# Appendix A. Representative tunnelling energy and steepest-descent rate

## A.1 Model, definitions and result

A particle of mass $m$ moves along a coordinate $x$ in a smooth potential $V(x)$. The potential has a single maximum $V(0)=V_0$ with $V''(0)=-m\omega_b^2<0$, has a nonzero slope elsewhere, and tends to zero on both sides. The reactants occupy a long region on the left, have the partition function $Z_r$, and are in thermal equilibrium at $\beta=1/k_BT$. The rate constant $k$ is the probability per unit time that a reactant passes to the right. The tunnelling correction $\kappa$ compares it with the transition-state rate for classical passage over the barrier, taken with the same $Z_r$:

$$\kappa=\frac{k}{k_{\rm TST}},\qquad k_{\rm TST}Z_r=\frac{e^{-\beta V_0}}{2\pi\hbar\beta}.\tag{A1}$$

For $0<E<V_0$ the equation $V(x)=E$ has two roots $x_1<x_2$, the turning points. The barrier integral is defined for a single crossing:

$$\theta(E)=\frac1\hbar\int_{x_1}^{x_2}\sqrt{2m[V(x)-E]}\,dx.\tag{A2}$$

In the inverted potential $-V$, a particle of energy $-E$ oscillates between these points with speed $v=\sqrt{2(V-E)/m}$. Let $\tau(E)$ be its full period, there and back. The integrand of (A2) vanishes at both limits, so differentiation produces no boundary terms:

$$-2\hbar\,\theta'(E)=2\int_{x_1}^{x_2}\frac{dx}{v}=\tau(E).\tag{A3}$$

As $E\to V_0$ the oscillation becomes harmonic and $\tau\to2\pi/\omega_b$. As $E\to0$ the turning points recede to infinity while the speed stays below $\sqrt{2V_0/m}$, so $\tau\to\infty$. We take as a premise that the period falls steadily between these limits:

$$\tau'(E)=-2\hbar\,\theta''(E)<0.\tag{A4}$$

The equation

$$\tau(E^*)=\beta\hbar\tag{A5}$$

then has one root if $T$ is below the crossover temperature $T_c=\hbar\omega_b/2\pi k_B$, and none above it. The result to be derived is that for $T<T_c$ this root is the representative tunnelling energy, and that $\kappa$ is given by

$$\kappa_{\rm sd}=\beta\sqrt{\frac{\pi}{\theta''(E^*)}}\;\exp\left[\beta(V_0-E^*)-2\theta(E^*)\right].\tag{A6}$$

Equation (A6) is meant as the leading term in the semiclassical limit, defined here as $\hbar\to0$ with $m$, $V(x)$ and $\beta\hbar$ fixed. In this limit $T/T_c$ and $E^*$ stay fixed, while $\theta$ and $\beta V_0$ grow as $1/\hbar$.

## A.2 Route I: thermal average of the transmission probability

### The thermal flux

A free reactant region of length $\ell$ holds $\ell\,dp/2\pi\hbar$ states in the momentum interval $dp$. A state with $p>0$ is occupied with probability $e^{-\beta E}/Z_r$, delivers the flux $p/m\ell$ to the barrier, and is transmitted with probability $P(E)$. Since $p\,dp/m=dE$, the sum over states is

$$kZ_r=\frac1{2\pi\hbar}\int_0^\infty P(E)\,e^{-\beta E}\,dE.$$

A unit step at $V_0$ in place of $P$ reproduces $k_{\rm TST}$ of (A1). Division by that rate gives

$$\kappa=\beta\int_0^\infty P(E)\,e^{\beta(V_0-E)}\,dE.\tag{A7}$$

Because $P\le1$, the energies above $V_0$ contribute at most 1 to $\kappa$.

### Transmission below the top

Write $p=\sqrt{2m(E-V)}$ outside the barrier and $q=\sqrt{2m(V-E)}$ inside it. Let $\varphi_j$ and $\xi_j$ be the integrals of $p/\hbar$ and $q/\hbar$ from the turning point $x_j$ to $x$, both counted positive. At an isolated turning point with nonzero slope, the WKB connection formulas, which follow from the asymptotic forms of the two Airy functions, are

$$\frac{\cos(\varphi_j-\pi/4)}{\sqrt p}\leftrightarrow\frac{e^{-\xi_j}}{2\sqrt q},\qquad \frac{\cos(\varphi_j+\pi/4)}{\sqrt p}\leftrightarrow\frac{e^{\xi_j}}{\sqrt q}.$$

To the right of $x_2$ we require a purely outgoing wave,

$$\psi=\frac{e^{i(\varphi_2+\pi/4)}}{\sqrt p}=\frac{\cos(\varphi_2+\pi/4)+i\cos(\varphi_2-\pi/4)}{\sqrt p}.$$

Inside the barrier $\xi_1+\xi_2=\theta$, so this wave continues as

$$\psi=\frac1{\sqrt q}\left(e^{\theta}e^{-\xi_1}+\frac i2\,e^{-\theta}e^{\xi_1}\right).$$

To the left of $x_1$ the first term becomes $2e^{\theta}p^{-1/2}\cos(\varphi_1-\pi/4)$. The second yields an amplitude smaller by the factor $e^{-2\theta}/4$ and is dropped for $\theta\gg1$. The cosine splits into an incident and a reflected wave, each of amplitude $e^{\theta}p^{-1/2}$. A travelling wave of amplitude $Cp^{-1/2}$ carries the flux $|C|^2/m$, so the ratio of transmitted to incident flux is

$$P(E)=e^{-2\theta(E)}.$$

With this form, the part of (A7) below the top is

$$\kappa_<=\beta e^{\beta V_0}\int_0^{V_0}e^{-\Phi(E)}\,dE,\qquad \Phi(E)=2\theta(E)+\beta E.\tag{A8}$$

### The peak of the integrand

By (A3) and (A4),

$$\Phi'(E)=\beta-\frac{\tau(E)}{\hbar},\qquad \Phi''(E)=2\theta''(E)>0.$$

At low energy $\tau>\beta\hbar$, and the transmission rises faster than the Boltzmann factor falls. For $T<T_c$ the balance is reversed near the top, where $\tau<\beta\hbar$. The integrand therefore has a single maximum inside the interval, at the energy where $\Phi'=0$. This is condition (A5). For $T>T_c$, $\tau>2\pi/\omega_b>\beta\hbar$ at every energy in the interval, so $\Phi'$ is negative throughout and the integrand of (A8) is largest at the upper limit $V_0$.

### The Gaussian integral

For $T<T_c$, expand about the maximum with $\delta=E-E^*$:

$$\Phi=\Phi(E^*)+\theta''(E^*)\,\delta^2+\tfrac13\theta'''(E^*)\,\delta^3+\dots$$

The quadratic term defines a Gaussian with standard deviation

$$\sigma=\left[2\theta''(E^*)\right]^{-1/2}.\tag{A9}$$

Every derivative of $\theta$ is of order $1/\hbar$, so $\sigma$ is of order $\hbar^{1/2}$. For $\delta$ of order $\sigma$ the cubic term is of order $\hbar^{1/2}$, and it integrates to zero at first order because it is odd. Its square and the quartic term give relative corrections of order $\hbar$. The distances $E^*$ and $V_0-E^*$ to the ends of the interval stay fixed while $\sigma$ shrinks, so Laplace's method allows the limits to be moved to infinity:

$$\int_0^{V_0}e^{-\Phi}\,dE\simeq e^{-\Phi(E^*)}\int_{-\infty}^{\infty}e^{-\theta''(E^*)\delta^2}d\delta=\sqrt{\frac{\pi}{\theta''(E^*)}}\;e^{-\Phi(E^*)}.$$

Insertion in (A8) gives (A6). Since $\theta(V_0)=0$, the exponent in (A6) equals $\Phi(V_0)-\Phi(E^*)$, which is positive and grows as $1/\hbar$. The contribution from above the barrier, bounded by 1, is thus exponentially small in comparison, and the derivation is complete.

Because $\Phi'(E^*)=0$, the shift of $E^*$ with temperature drops out of the total derivative of the exponent, and $d\Phi(E^*)/d\beta=E^*$. The Arrhenius slope of the steepest-descent flux is therefore

$$-\frac{d\ln(kZ_r)}{d\beta}=E^*+\frac12\,\frac{d\ln\theta''(E^*)}{d\beta}.\tag{A10}$$

The energy $E^*$ thus both locates the peak of the reactive flux and gives the slope of its exponential factor.

## A.3 Route II: periodic orbit in imaginary time

### The rate from the partition function

This route uses neither a transmission probability nor an energy integral. Close the reactant region by a distant wall on the left and let everything that crosses the barrier escape. The reactant levels become resonances with complex energies $E_n-i\hbar k_n/2$, where $k_n$ is the decay rate of level $n$. For $\beta\hbar k_n\ll1$, expansion of the Boltzmann factors gives

$$Z=\sum_ne^{-\beta(E_n-i\hbar k_n/2)}\simeq Z_r+\frac{i\beta\hbar}{2}\sum_nk_ne^{-\beta E_n}.$$

The last sum is $Z_r$ times the thermal average of the decay rates. Hence

$$kZ_r=\frac{2}{\beta\hbar}\,\mathrm{Im}\,Z.\tag{A11}$$

We evaluate $Z$ from Feynman's integral over closed paths in an imaginary time $s$ of duration $\tau_\beta=\beta\hbar$, with a dot denoting $d/ds$:

$$Z=\oint\mathcal Dx\;e^{-S[x]/\hbar},\qquad S[x]=\int_0^{\tau_\beta}\left[\tfrac12m\dot x^2+V(x)\right]ds.$$

Paths that stay in the reactant region supply the real part $Z_r$. We take the imaginary part from the stationary path of least action in the barrier region.

### The stationary path

The condition $\delta S=0$ is $m\ddot x=V'(x)$, which is Newton's equation in the inverted potential. It conserves

$$E=V(x)-\tfrac12m\dot x^2.$$

A path that oscillates once between the turning points closes if $\tau(E)=\tau_\beta$. This is (A5), obtained here as a boundary condition. Call this orbit, the instanton, $\bar x(s)$. Substituting $V=E^*+m\dot{\bar x}^2/2$ in the action gives

$$S=W+E^*\tau_\beta,\qquad W=m\int_0^{\tau_\beta}\dot{\bar x}^2\,ds=2\hbar\,\theta(E^*),\tag{A12}$$

where the last equality holds because the orbit crosses the barrier twice.

The other stationary paths in the barrier region are the constant path $x=0$ and, where they exist, orbits of period $\tau_\beta/n$ traversed $n$ times. To compare them, regard the action of a single oscillation as a function of its period. By (A3), $dW/dE=-\tau$, so $dS/d\tau=E$ and

$$\frac{d}{d\tau}\left(\frac S\tau\right)=-\frac W{\tau^2}<0.$$

The action per unit time falls with increasing period, starting from the value $V_0$ of the constant path. The single oscillation has the longest period and therefore the least action.

### Fluctuations about the orbit

For $x=\bar x+\eta$, the action to second order is

$$S[x]=S+\frac m2\int_0^{\tau_\beta}\eta\,L\eta\;ds,\qquad L=-\frac{d^2}{ds^2}+U(s),\qquad U=\frac{V''(\bar x)}{m}.$$

Expand $\eta$ in the orthonormal periodic eigenfunctions of $L$, with eigenvalues $\lambda_n$ and coefficients $c_n$. The path measure is $\mathcal N\prod_n\sqrt{m/2\pi\hbar}\,dc_n$, with a constant $\mathcal N$ that does not depend on the potential. Each mode with a positive eigenvalue contributes a factor $\lambda_n^{-1/2}$. We define $\det L=\mathcal N^{-2}\prod_n\lambda_n$. The partition function $1/[2\sinh(\omega\tau_\beta/2)]$ of a harmonic oscillator then fixes the normalisation:

$$\det\left(-\frac{d^2}{ds^2}+\omega^2\right)=4\sinh^2\frac{\omega\tau_\beta}{2}.\tag{A13}$$

Two modes need separate treatment. First, differentiation of the equation of motion gives $L\dot{\bar x}=0$, so there is a zero mode, with normalised eigenfunction $\sqrt{m/W}\,\dot{\bar x}$. It describes a shift $s_0$ of the orbit in time, with $dc=\sqrt{W/m}\,ds_0$. Integration over all shifts in one period gives the factor $\tau_\beta\sqrt{W/2\pi\hbar}$.

Second, $L$ has one negative eigenvalue $\lambda_0$, as shown below. For this mode we adopt Langer's prescription: the contour runs from the reactant side to the saddle and then turns into the imaginary direction. It covers half of the Gaussian and gives the factor $\tfrac i2|\lambda_0|^{-1/2}$, with the sign chosen to describe decay.

Let $\det'L$ be the determinant with the zero eigenvalue left out. Collecting the factors in (A11), the 2 cancels the $\tfrac12$ and $\tau_\beta$ cancels $\beta\hbar$:

$$kZ_r=\sqrt{\frac{W}{2\pi\hbar\,|\det'L|}}\;e^{-S/\hbar}.\tag{A14}$$

### The determinant

Let $M(\lambda)$ be the matrix that carries $(y,\dot y)$ through one period for solutions of $Ly=\lambda y$. For a smooth periodic $U$, the Gelfand–Yaglom theorem with periodic boundary conditions states that

$$\det(L-\lambda)=\mathrm{Tr}\,M(\lambda)-2.$$

For $U=\omega^2$ and $\lambda=0$ the right side is $2\cosh\omega\tau_\beta-2$, which agrees with the normalisation (A13). Near $\lambda=0$ the left side is $-\lambda\det'L$, so we need the trace to first order in $\lambda$.

Consider the family of orbits $x(s;E)$ that start from $x_2(E)$ at $s=0$. The derivatives $y_1=\partial_sx$ and $y_2=\partial_Ex$, taken at $E^*$, both solve $Ly=0$. Differentiating the conservation law with respect to $E$ and using $V'=m\dot y_1$ gives their Wronskian:

$$y_1\dot y_2-\dot y_1y_2=-\frac1m.$$

Differentiating the identity $x(s+\tau(E);E)=x(s;E)$ with respect to $s$ and to $E$ gives

$$y_1(s+\tau_\beta)=y_1(s),\qquad y_2(s+\tau_\beta)=y_2(s)-\tau'\,y_1(s),$$

with $\tau'=\tau'(E^*)$. For nonzero $\lambda$, vary the constants: put $y=\alpha_1y_1+\alpha_2y_2$ with $\dot\alpha_1y_1+\dot\alpha_2y_2=0$. The equation $Ly=\lambda y$ becomes $\dot\alpha_1\dot y_1+\dot\alpha_2\dot y_2=-\lambda y$, and the Wronskian yields

$$\dot\alpha_1=-m\lambda\,y_2\,y,\qquad \dot\alpha_2=m\lambda\,y_1\,y.$$

To first order in $\lambda$ the coefficients on the right may be held constant. With $I_{ij}=\int_0^{\tau_\beta}y_iy_j\,ds$, the matrix for one period, in the basis of the initial data of $y_1$ and $y_2$, is

$$M=\begin{pmatrix}1&-\tau'\\0&1\end{pmatrix}\begin{pmatrix}1-m\lambda I_{12}&-m\lambda I_{22}\\ m\lambda I_{11}&1+m\lambda I_{12}\end{pmatrix}+O(\lambda^2).$$

In the trace the terms in $I_{12}$ cancel. Since $mI_{11}=W$, there remains $\mathrm{Tr}\,M-2=-\lambda W\tau'$, and so

$$\det{}'L=W\,\tau'(E^*).\tag{A15}$$

This also settles the number of negative modes. The zero mode $\dot{\bar x}$ has two nodes per period. By the oscillation theorem for periodic Sturm–Liouville problems, it is the second or the third eigenfunction, so one or two eigenvalues lie below it. By (A4) and (A15) the determinant is negative, so their number is odd, and hence one.

### The rate

On inserting (A15) in (A14), the factor $W$ cancels:

$$kZ_r=\frac{e^{-S/\hbar}}{\sqrt{2\pi\hbar\,|\tau'(E^*)|}}.$$

Division by (A1) gives

$$\kappa=\beta\sqrt{\frac{2\pi\hbar}{|\tau'(E^*)|}}\;e^{\beta V_0-S/\hbar}.$$

With $|\tau'|=2\hbar\theta''$ from (A4) and $S/\hbar=2\theta(E^*)+\beta E^*$ from (A12), this is (A6).

## A.4 The symmetric Eckart barrier

### Closed forms

Take $V=V_0\,\mathrm{sech}^2(x/a)$, for which $\omega_b^2=2V_0/ma^2$, and define

$$t=\frac{T}{T_c},\qquad b=\beta V_0,\qquad \gamma=bt=\frac{2\pi V_0}{\hbar\omega_b}.$$

The substitution $u=\sinh(x/a)$ turns the conservation law into

$$\dot u^2=\omega_b^2\,\frac{E}{V_0}\left(\frac{V_0}{E}-1-u^2\right).$$

Thus $u$ oscillates harmonically with angular frequency $\omega_b\sqrt{E/V_0}$. The period follows at once, and integration of (A3) from $\theta(V_0)=0$ gives the barrier integral:

$$\tau(E)=\frac{2\pi}{\omega_b}\sqrt{\frac{V_0}{E}},\qquad \theta(E)=\gamma\left(1-\sqrt{\frac{E}{V_0}}\right).$$

Premise (A4) holds, and (A5) gives

$$E^*=V_0\left(\frac{T}{T_c}\right)^2.\tag{A16}$$

At this energy $\theta=\gamma(1-t)$ and $\theta''=\gamma/(4V_0^2t^3)$. The exponent of (A6) is $b(1-t^2)-2bt(1-t)=b(1-t)^2$, so

$$\kappa_{\rm sd}=2t\sqrt{\pi b}\;e^{b(1-t)^2}.\tag{A17}$$

Since $\theta''(E^*)\propto\beta^3$, the slope (A10) is $E^*+\tfrac32k_BT$. The quantities of Route II follow from the orbit $u=\sqrt{t^{-2}-1}\,\cos(\omega_bts)$ and from (A12) and (A15):

$$U=\omega_b^2\,\frac{2u^2-1}{(1+u^2)^2},\qquad \frac S\hbar=b\,t(2-t),\qquad \omega_b^2\det{}'L=-\frac{4\pi^2(1-t)}{t^3}.\tag{A18}$$

### A model of hydrogen abstraction

Consider H + CH₄ → H₂ + CH₃ in a methane–hydrogen process gas at 200 K. We represent it by a symmetric Eckart barrier with an assumed height $V_0$ = 0.6 eV, an assumed barrier quantum $\hbar\omega_b$ = 0.18 eV and an assumed effective mass of 1 amu. All the values below belong to this model and are not properties of the real reaction.

| Quantity | Model value |
|---|---|
| Width parameter $a$ | 0.393 Å |
| Crossover temperature $T_c$ | 332 K |
| $t$ | 0.602 |
| $b$ | 34.8 |
| Period $\beta\hbar$ | 38.2 fs |
| Tunnelling energy $E^*$ | 0.217 eV |
| Width $\sigma$ of the peak | 0.0865 eV |
| $\theta(E^*)$ | 8.34 |
| Arrhenius slope of $kZ_r$ | 0.243 eV |
| $\kappa_{\rm sd}$ | 3160 |

The determinant can be checked without (A15). Place $N$ = 60 points on the orbit with spacing $\epsilon=\tau_\beta/N$, and represent $\epsilon^2L$ by the cyclic matrix with diagonal entries $2+\epsilon^2U(s_j)$ and entries $-1$ between neighbours. Its lowest eigenvalue is negative, the second is the lattice version of the zero mode, and the rest are positive. The product of all but the second, multiplied by $\epsilon^2\omega_b^2$, is −72.6, against −72.2 from (A18).

## A.5 What each route assumes

### Premises common to both

Both routes use one coordinate without friction, reactants in thermal equilibrium, and a smooth barrier with a single parabolic maximum. Both require $T<T_c$ and the falling period (A4), and both keep the leading term in the semiclassical limit. Apart from the definitions, the step they share is the mechanical identity (A3).

### Premises of Route I

Route I starts from the flux formula (A7) and makes two separate approximations. The WKB step requires isolated turning points and $\theta\gg1$ at the energies that carry the flux. The Laplace step requires the peak to lie well inside the interval, that is, $\sigma\ll E^*$ and $\sigma\ll V_0-E^*$. In the model these two distances are 2.51 and 4.43 times $\sigma$.

For the Eckart barrier each step can be measured separately. With $\rho=\sqrt{E/V_0}$, the exponent in (A8) becomes $b(1-t)^2-b(\rho-t)^2$, and $dE=2V_0\rho\,d\rho$. Integration over $0<\rho<1$ gives

$$\frac{\kappa_<}{\kappa_{\rm sd}}=\frac{\mathrm{erf}(t\sqrt b)+\mathrm{erf}[(1-t)\sqrt b]}{2}+\frac{e^{-bt^2}-e^{-b(1-t)^2}}{2t\sqrt{\pi b}}.\tag{A19}$$

This ratio tends to 1 when $bt^2$ and $b(1-t)^2$ are both large, and in the model it is 0.9992. If instead $t\to1$ is taken first and $b\to\infty$ afterwards, it tends to $\tfrac12$, because the upper limit cuts the peak in half.

The WKB step is tested with Eckart's solution of the Schrödinger equation for this barrier, which for $\gamma>\pi/2$ reads

$$P=\frac{\sinh^2\gamma\rho}{\sinh^2\gamma\rho+\cosh^2\sqrt{\gamma^2-\pi^2/4}}.$$

Numerical integration of (A7) with this $P$ gives $\kappa$ = 3550, which is 1.123 times $\kappa_{\rm sd}$. For $\gamma\rho\gg1$ and $\gamma(1-\rho)\gg1$, expansion of the square root gives $P\simeq e^{-2\theta}e^{\pi^2/4\gamma}$, and the extra factor is 1.125 in the model. The WKB step therefore accounts for most of the difference at this temperature.

How close to $T_c$ can (A6) be trusted? The plot shows the exact $\kappa$ and the $\kappa_<$ of (A19), each divided by $\kappa_{\rm sd}$, against $T/T_c$ for the model barrier with $V_0$ = 0.6 eV and $\hbar\omega_b$ = 0.18 eV held fixed. Up to about the model temperature the Laplace step is nearly exact and the error is the constant WKB factor 1.125, but nearer $T_c$ the peak reaches the barrier top and both ratios fall, until $\kappa_{\rm sd}$ is roughly twice too large.

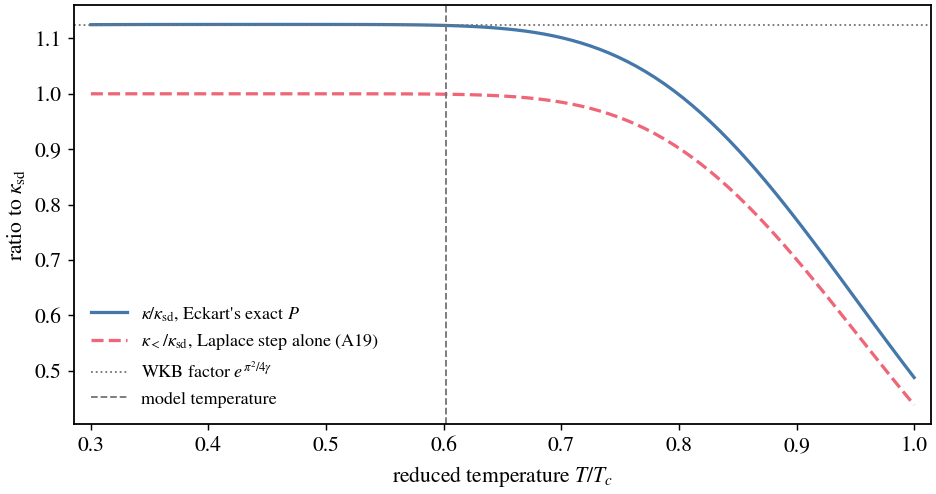

### Premises of Route II

Route II requires narrow resonances, $\beta\hbar k_n\ll1$, so that the rate is related to the imaginary part of $Z$ by (A11). It assumes that this imaginary part comes from the saddle of least action, and it adopts Langer's half contour as a prescription. The agreement with Route I, which needs no analytic continuation, confirms that prescription at leading order for the barriers defined in Section A.1.

Its semiclassical approximation is a single step: the action is truncated at second order in every mode except the time shift. In the semiclassical limit of Section A.1 the operator $L$ does not depend on $\hbar$, so the eigenvalues of these modes stay fixed, and by (A4) and (A15) they are nonzero. As $T\to T_c$ the orbit shrinks to the barrier top, $U\to-\omega_b^2$, and the eigenvalues tend to $(n^2-1)\omega_b^2$ with $n=0,\pm1,\pm2,\dots$ A second eigenvalue then vanishes together with the zero mode. Holding $T/T_c$ fixed below 1 keeps this eigenvalue away from zero, and it also keeps the peak of Route I away from the upper limit $V_0$.

Premise (A4) also enters the two routes in different forms. In Route I it makes the stationary energy a maximum of the integrand. In Route II it makes the orbit a saddle with one unstable direction. The relation $\det'L=-2\hbar W\theta''(E^*)$, which follows from (A15), shows that these are the same condition.